\section*{Energy-transfer bound of a linear compliant amplifier}

\subsection*{Premises and statement}

A compliant amplifier is an elastic body with an input port, labelled 1, and an output port, labelled 2. At port $i$, $u_i$ is the displacement along a fixed direction and $F_i$ is the force applied \emph{to the body} along the same direction. The work done on the body in a small displacement is therefore $F_1\,du_1+F_2\,du_2$. The premises are the following.

\begin{enumerate}
\item The body is linearly elastic, is unstressed at $u_1=u_2=0$, and is loaded through its two ports and its fixed supports alone. Its stored energy $V$ is a positive-definite quadratic form in $u_1$ and $u_2$.
\item The load is a linear spring of stiffness $k>0$ between the output port and a fixed support. It is relaxed at $u_2=0$, so that $F_2=-ku_2$.
\item The input force is raised from zero quasi-statically: the system passes through equilibrium states, with no kinetic energy and no dissipation.
\item The ports are coupled: a force at the input displaces the unloaded output.
\end{enumerate}

The compliances of the body without its load are defined by
\begin{equation}\label{eq:ports}
u_1=C_{11}F_1+C_{12}F_2,\qquad u_2=C_{12}F_1+C_{22}F_2 ,
\end{equation}
and the coupling parameter $q$ and its companion $s$ by
\begin{equation}\label{eq:qs}
q=\frac{C_{12}^2}{C_{11}C_{22}},\qquad s=\sqrt{1-q}.
\end{equation}
Let $W$ be the work done at the input, $U$ the energy stored in the load, and $\eta=U/W$ the transferred fraction.

\medskip
\noindent\textbf{Theorem.} Under premises 1--4, $0<q<1$, and for every load stiffness $k$ and every nonzero input force
\begin{equation}\label{eq:bound}
\eta\le\eta_{\max}=\frac{1-s}{1+s}.
\end{equation}
Equality holds at the single load stiffness
\begin{equation}\label{eq:kopt}
k_{\mathrm{opt}}=\frac{1}{sC_{22}}.
\end{equation}

\subsection*{Proof}

\paragraph{Step 1: reciprocity and the range of $q$.}
By premise 1 the stored energy can be written
\begin{equation}\label{eq:V}
V=\tfrac12K_{11}u_1^2+K_{12}u_1u_2+\tfrac12K_{22}u_2^2 .
\end{equation}
By premise 3 the work done on the body equals $dV$, so $F_i=\partial V/\partial u_i$. The forces are thus obtained from the displacements by a symmetric, positive-definite stiffness matrix $K$. Its inverse, the compliance matrix $C$, is also symmetric and positive definite. The symmetry is the reason why one coefficient $C_{12}$ serves in both parts of \eqref{eq:ports}. Positive definiteness gives $C_{11}>0$, $C_{22}>0$ and
\begin{equation}\label{eq:det}
\det C=C_{11}C_{22}-C_{12}^2=(1-q)\,C_{11}C_{22}>0 .
\end{equation}
Hence $q<1$. Premise 4 states that $C_{12}\ne0$, so $q>0$ and $0<s<1$. Inverting the $2\times2$ matrix gives $K_{11}=C_{22}/\det C$, $K_{22}=C_{11}/\det C$ and $K_{12}=-C_{12}/\det C$. With \eqref{eq:det} these become
\begin{equation}\label{eq:K}
K_{11}=\frac{1}{s^2C_{11}},\qquad K_{22}=\frac{1}{s^2C_{22}},\qquad \frac{K_{12}^2}{K_{11}K_{22}}=q .
\end{equation}
The parameter $q$ can therefore be computed from either matrix by the same formula.

\paragraph{Step 2: response with the load attached.}
Define the dimensionless load stiffness $x=kC_{22}$. Putting $F_2=-ku_2$ into the second part of \eqref{eq:ports} gives $u_2=C_{12}F_1-xu_2$, that is,
\begin{equation}\label{eq:u2}
u_2=\frac{C_{12}F_1}{1+x}.
\end{equation}
The first part of \eqref{eq:ports} then reads $u_1=C_{11}F_1-kC_{12}^2F_1/(1+x)$. Since $kC_{12}^2=qxC_{11}$ by \eqref{eq:qs},
\begin{equation}\label{eq:u1}
u_1=C_{11}F_1\left(1-\frac{qx}{1+x}\right)=C_{11}F_1\,\frac{1+s^2x}{1+x}.
\end{equation}
Seen from the input, the loaded amplifier is a linear spring of stiffness
\begin{equation}\label{eq:kin}
k_{\mathrm{in}}=\frac{F_1}{u_1}=\frac{1+x}{C_{11}(1+s^2x)} .
\end{equation}

\paragraph{Step 3: input work and stored energy.}
Equation \eqref{eq:kin} holds at each stage of the loading, by premise 3. While the input force $f$ rises from zero to $F_1$, the input advances by $du_1=df/k_{\mathrm{in}}$, and so
\begin{equation}\label{eq:W}
W=\int_0^{F_1}\frac{f\,df}{k_{\mathrm{in}}}=\tfrac12F_1u_1=\tfrac12C_{11}F_1^2\,\frac{1+s^2x}{1+x}.
\end{equation}
The energy of the load follows from \eqref{eq:u2}, again with $kC_{12}^2=qxC_{11}$:
\begin{equation}\label{eq:U}
U=\tfrac12ku_2^2=\tfrac12C_{11}F_1^2\,\frac{qx}{(1+x)^2}.
\end{equation}
Because \eqref{eq:V} is homogeneous of degree two, Euler's theorem gives $V=\tfrac12(F_1u_1+F_2u_2)=W-U$. The work that does not reach the load is thus stored in the amplifier itself. Dividing \eqref{eq:U} by \eqref{eq:W} removes $F_1$ and $C_{11}$:
\begin{equation}\label{eq:eta}
\eta=\frac{qx}{(1+x)(1+s^2x)} .
\end{equation}
This fraction tends to zero for a very soft load ($x\to0$), which takes no force, and for a very stiff load ($x\to\infty$), which does not move.

\paragraph{Step 4: the maximum.}
Invert \eqref{eq:eta}, multiply out the denominator, and introduce $r=sx=k/k_{\mathrm{opt}}$:
\begin{equation}\label{eq:inv}
\frac{q}{\eta}=1+s^2+\frac1x+s^2x=1+s^2+s\left(r+\frac1r\right).
\end{equation}
Now use $r+1/r=2+(r-1)^2/r$. The terms that do not contain $r$ combine to $(1+s)^2$. Division by $q=(1-s)(1+s)$ gives
\begin{equation}\label{eq:square}
\frac1\eta=\frac{1+s}{1-s}+\frac{s}{q}\,\frac{(r-1)^2}{r}.
\end{equation}
Since $s$, $q$ and $r$ are positive, the last term is zero at $r=1$ and positive for every other $r$. Hence $1/\eta\ge(1+s)/(1-s)$, with equality at $x=1/s$ and nowhere else. These are the statements \eqref{eq:bound} and \eqref{eq:kopt}, and the proof is complete.

\subsection*{Consequences}

\paragraph{The matched load is a geometric mean.}
With the input free ($F_1=0$), the stiffness of the body at its output is $1/C_{22}$. With the input blocked ($u_1=0$), it is $K_{22}$. By \eqref{eq:K},
\begin{equation}\label{eq:mean}
k_{\mathrm{opt}}=\sqrt{K_{22}/C_{22}}=sK_{22},
\end{equation}
the geometric mean of the two. At this load \eqref{eq:kin} gives $k_{\mathrm{in}}=1/(sC_{11})$, which is the corresponding geometric mean at the input.

\paragraph{Mismatch.}
Equation \eqref{eq:inv} is unchanged when $r$ is replaced by $1/r$. A load that is too stiff by some factor therefore receives the same fraction as one that is too soft by that factor. The fraction falls to $\eta_{\max}/2$ where the two terms on the right of \eqref{eq:square} are equal, that is, where $(r-1)^2/r=(1+s)^2/s$. This quadratic equation has the roots
\begin{equation}\label{eq:half}
r_\pm=B\pm\sqrt{B^2-1},\qquad B=2+\tfrac12\left(s+\frac1s\right).
\end{equation}

\paragraph{Force gain and displacement ratio.}
Define the force gain $A=ku_2/F_1$ and the displacement ratio $D=u_2/u_1$. From \eqref{eq:u2} and \eqref{eq:u1},
\begin{equation}\label{eq:gain}
A=\frac{C_{12}}{C_{22}}\,\frac{x}{1+x},\qquad D=\frac{C_{12}}{C_{11}}\,\frac{1}{1+s^2x},\qquad AD=\eta .
\end{equation}
The magnitude of $A$ rises with load stiffness towards the blocked-output value $|C_{12}|/C_{22}$, while that of $D$ falls from the free-output value $|C_{12}|/C_{11}$. At the matched load each is $1/(1+s)$ times its limiting value. Since $A/D=k/k_{\mathrm{in}}$, the theorem also bounds the force gain:
\begin{equation}\label{eq:gainbound}
A^2=\eta\,\frac{k}{k_{\mathrm{in}}}\le\frac{1-s}{1+s}\,\frac{k}{k_{\mathrm{in}}}.
\end{equation}

\paragraph{Largest fraction and largest energy.}
The input work depends on the load, so the load that maximises $\eta$ differs from the one that maximises $U$. At prescribed $F_1$, \eqref{eq:U} applies. The identity $4x=(1+x)^2-(1-x)^2$ shows that $x/(1+x)^2\le1/4$, with equality at $x=1$. The largest energy is then $qC_{11}F_1^2/8$, reached at $k=1/C_{22}$. At prescribed $u_1$, put $u_2=Du_1$ and $y=s^2x=k/K_{22}$ to obtain
\begin{equation}\label{eq:Udisp}
U=\tfrac12K_{11}u_1^2\,\frac{qy}{(1+y)^2}.
\end{equation}
By the same identity the largest energy is $qK_{11}u_1^2/8$, reached at $k=K_{22}$. These two loads correspond to $r=s$ and $r=1/s$. For both, \eqref{eq:inv} gives $\eta=q/[2(1+s^2)]$, which is less than $1/2$.

\paragraph{Ideal levers and added springs.}
The bound increases with $q$, because $s$ decreases with $q$ and $(1-s)/(1+s)$ decreases with $s$. Solving \eqref{eq:bound} for $q$ gives $q=4\eta_{\max}/(1+\eta_{\max})^2$, so transferring half of the work requires $q\ge8/9$.

An ideal rigid lever of ratio $\lambda_i$ at port $i$ replaces $u_i$ by $\lambda_iu_i$ and $F_i$ by $F_i/\lambda_i$. It turns $C_{ij}$ into $\lambda_i\lambda_jC_{ij}$ and leaves $q$ unchanged. Such a lever divides $k_{\mathrm{opt}}$ by $\lambda_2^2$, and so can match a given spring, but it cannot raise the bound.

A spring of stiffness $k_a>0$ from port $i$ to the support adds $k_a$ to $K_{ii}$. A spring of compliance $C_a>0$ in series with port $i$ transmits the force unchanged and adds $C_a$ to $C_{ii}$. In each case the other entries of that matrix are unchanged, so \eqref{eq:K} and \eqref{eq:qs} give, respectively,
\begin{equation}\label{eq:added}
q\to q\,\frac{K_{ii}}{K_{ii}+k_a},\qquad q\to q\,\frac{C_{ii}}{C_{ii}+C_a}.
\end{equation}
Either addition lowers the bound.

\subsection*{Illustration: silicon lever of a resonant accelerometer}

\paragraph{Model.}
A rigid straight bar is fixed at one end to the tip of a pivot beam, which stands perpendicular to the bar and is clamped at its base. Both port forces act parallel to the pivot beam, through ideal hinges that transmit no other force and no moment. A proof mass drives the bar at distance $\ell_1$ from the pivot, and its inertial force in the frame of the chip is $F_1$. The mass is held by a suspension of stiffness $k_s$, counted as part of the amplifier. The load is a resonator made of two parallel beams, attached at distance $\ell_2<\ell_1$ and strained along their length. Inertial forces on the bar and the beams are set to zero.

All beams are Euler--Bernoulli beams along cube axes of silicon, with in-plane width $w$ and thickness $t$. Let $c_{11}$ and $c_{12}$ be the cubic elastic constants. Under uniaxial stress with axial strain $\varepsilon$, the vanishing of the transverse stresses requires transverse strains $-c_{12}\varepsilon/(c_{11}+c_{12})$. The axial stress is then $E\varepsilon$, with
\begin{equation}\label{eq:E}
E=c_{11}-\frac{2c_{12}^2}{c_{11}+c_{12}} .
\end{equation}
No force acts along the bar, so the pivot beam carries no shear force and its bending moment is uniform. For pivot length $L_p$ and resonator length $L_r$, the axial and rotational stiffnesses of the pivot and the stiffness of the load are
\begin{equation}\label{eq:beams}
k_p=\frac{Etw}{L_p},\qquad k_\theta=\frac{Etw^3}{12L_p},\qquad k=\frac{2Etw}{L_r}.
\end{equation}

If the pivot tip moves axially by $z$ and the bar turns through a small angle $\theta$, then $u_i=z+\ell_i\theta$. With $d=\ell_1-\ell_2$ this gives $\theta=(u_1-u_2)/d$ and $z=(\ell_1u_2-\ell_2u_1)/d$. Inserting these into $V=\tfrac12k_pz^2+\tfrac12k_\theta\theta^2+\tfrac12k_su_1^2$ and comparing with \eqref{eq:V} yields
\begin{equation}\label{eq:lever}
K_{11}=\frac{k_p\ell_2^2+k_\theta}{d^2}+k_s,\qquad
K_{12}=-\frac{k_p\ell_1\ell_2+k_\theta}{d^2},\qquad
K_{22}=\frac{k_p\ell_1^2+k_\theta}{d^2}.
\end{equation}

\paragraph{Numbers.}
The compiled values $c_{11}=165.64$~GPa and $c_{12}=63.94$~GPa (Oses 2018) give $E=130$~GPa. The following parameters are assumed, and the results are those of the model: $t=25~\mu$m, $w=3~\mu$m, $L_p=60~\mu$m, $L_r=700~\mu$m, $\ell_1=600~\mu$m, $\ell_2=20~\mu$m and $k_s=20$~N/m.

Equation \eqref{eq:beams} gives $k_p=163$~kN/m and $k_\theta=0.122~\mu$N\,m. Inverting the matrix \eqref{eq:lever} gives $C_{11}=49.2$~nm/$\mu$N, $C_{12}=1.64$~nm/$\mu$N and $C_{22}=0.0604$~nm/$\mu$N. Hence $q=0.905$, $s=0.309$, and
\begin{equation}\label{eq:numbers}
\eta_{\max}=0.528,\qquad k_{\mathrm{opt}}=53.7~\mathrm{kN/m}.
\end{equation}
Without the suspension the same lever would have $q=0.9983$ and $\eta_{\max}=0.920$; the reduction is the first case of \eqref{eq:added}. By \eqref{eq:half}, at least half of $\eta_{\max}$ is transferred for $r$ between $0.135$ and $7.41$.

The table compares four resonator lengths at an inertial force $F_1=1~\mu$N, using \eqref{eq:eta}, \eqref{eq:gain} and \eqref{eq:U}.

\begin{center}
\begin{tabular}{lccccc}
\hline
Load & $L_r$ ($\mu$m) & $k$ (kN/m) & $\eta$ & $A$ & $U$ (fJ)\\
\hline
$k=1/C_{22}$ & $1178$ & $16.6$ & $0.413$ & $13.6$ & $5.56$\\
assumed resonator & $700$ & $27.9$ & $0.489$ & $17.0$ & $5.20$\\
$k=k_{\mathrm{opt}}$ & $363$ & $53.7$ & $0.528$ & $20.7$ & $4.01$\\
$k=K_{22}$ & $112$ & $174$ & $0.413$ & $24.8$ & $1.77$\\
\hline
\end{tabular}
\end{center}

Among these loads the softest stores the most energy and the stiffest has the largest force gain, which stays below the blocked-output value $C_{12}/C_{22}=27.1$. The assumed resonator has $r=0.519$ and reaches $92.6$\% of the bound. Shortening it to $363~\mu$m matches it to the lever. The proof mass then moves by $15.2$~nm and does the work $W=7.59$~fJ, of which $4.01$~fJ is stored in the resonator and $3.58$~fJ in the pivot and the suspension.

The load energy, the transferred fraction and the force gain each favour a different load, as their curves against $k$ show for this lever ($q=0.905$) at fixed $F_1$. The energy $U$ reaches its largest value $U_{\max}=qC_{11}F_1^2/8$ at $k=1/C_{22}=16.6$~kN/m, whereas $\eta$ reaches $\eta_{\max}=0.528$ at $k_{\mathrm{opt}}=53.7$~kN/m and falls symmetrically on either side on the logarithmic axis. The force gain keeps rising towards its blocked-output value $A_{\infty}=C_{12}/C_{22}$, even where $U$ and $\eta$ tend to zero.

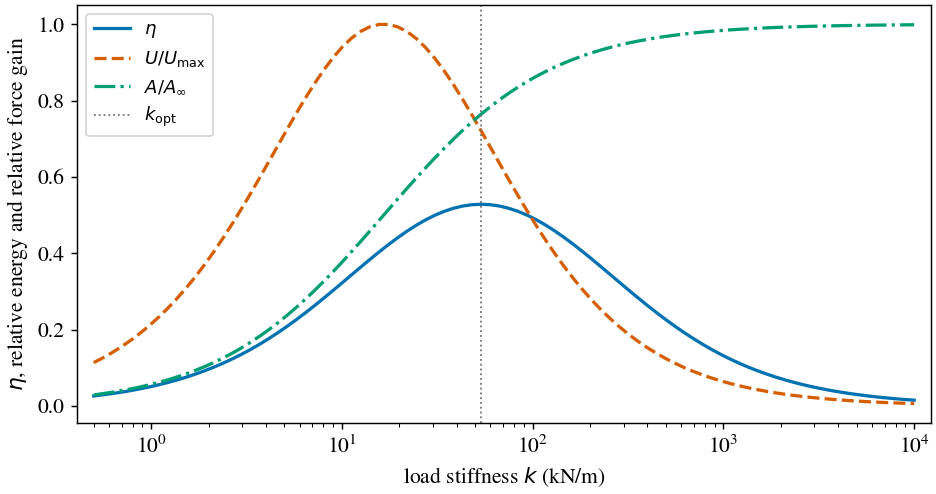

